# Prediction: the same lined pores at 50% porosity

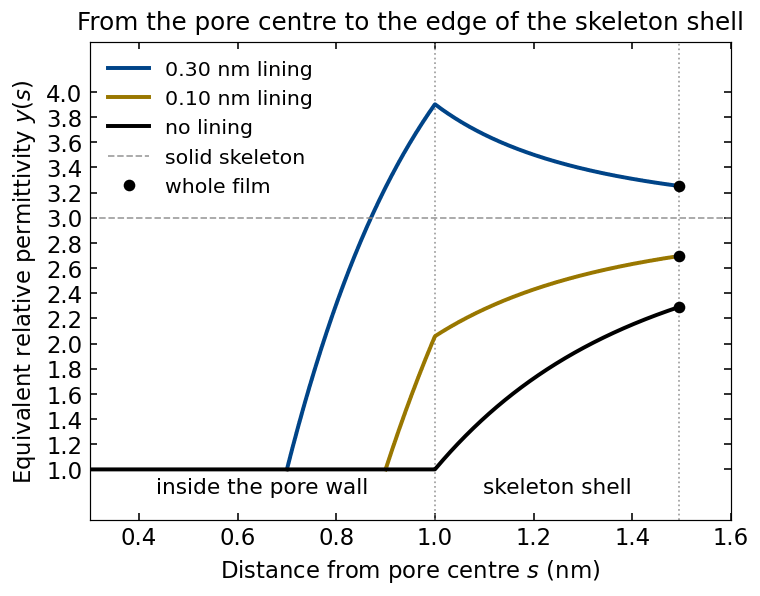

Insulating films between the wires of a chip are made porous to lower their permittivity. A polar layer on the pore walls, such as adsorbed water, works against this. The figure follows a continuum model of one spherical pore, 1.0 nm in radius, in a static field. The skeleton has relative permittivity 3.0. The lining is assigned a value of 6, an assumption meant to represent a thin, partial water layer.

The pores here fill 30% of the film, counting everything inside the original wall, lining included. What should the figure look like if they filled 50%, with pore size, lining and skeleton unchanged?

**What stays in place**

The height of a curve at distance $s$ is the permittivity of a uniform sphere that would affect its surroundings just as everything inside $s$ does. It is built up from the centre outwards, so material added farther out cannot alter it.

Porosity enters only through the place where the skeleton shell ends, the right-hand dotted line. For pore radius $r$, shell radius $R$ and porosity $p$, the volumes require $r^3/R^3=p$. At 50% porosity,

$$R=\frac{1.0\ \text{nm}}{0.50^{1/3}}=1.26\ \text{nm}.$$

**Prediction:** the right-hand dotted line moves in to 1.26 nm, and the curves end there. Up to that line they are exactly the curves already drawn. The three new "whole film" dots are therefore waiting on the present figure, where a vertical line at 1.26 nm cuts the curves.

**Reading the new film**

Along that line, the black curve gives about 1.9 for the unlined film and the olive curve about 2.5 for the film with a 0.10 nm lining. Both lie below their present dots, so extra porosity still helps.

Now read the blue curve at the same place and compare it with its own dot. The change has the opposite sign: with a 0.30 nm lining, making the film more porous should *raise* its permittivity.

The reason is visible at the pore wall, at 1.0 nm. There, each curve shows the value of the complete pore, lining included. From the wall outwards, added skeleton draws the curve towards the dashed line at 3.0. Higher porosity leaves less skeleton around each pore, so the film stays closer to the pore's own value. Whether that is good or bad depends on which side of the dashed line the curve starts.

**How much of the benefit is lost?**

The figure also yields a quantity that has no axis: the share of the pores' benefit that the lining cancels. Take the rise from black to olive and divide it by the drop from the dashed line to black.

- At 30% porosity, the present dots give $(2.7-2.3)/(3.0-2.3)\approx0.57$.
- At 50%, the readings at 1.26 nm give $(2.5-1.9)/(3.0-1.9)\approx0.55$.

The rise caused by the lining grows from about 0.4 to 0.6, yet the share lost stays at a little over half. The difference between the two results is too small to trust from readings by eye. More pores bring more lining, but they also bring more benefit to lose, in nearly the same proportion. Raising the porosity can thus lower the permittivity of the thinly lined film without making the film much less sensitive, in relative terms, to what coats its walls.

**Where the prediction applies**

The same construction works for any porosity above 30%: calculate $R$, then read upwards. It assumes closed pores, each surrounded by its own skeleton shell. For pores of a single size this is an approximation, and at 50% porosity real pores may well connect. The prediction is therefore best tested on films whose pores remain separate and whose linings have the same thickness. The clearest sign to look for is the split in direction: black and olive dots down, blue dot up.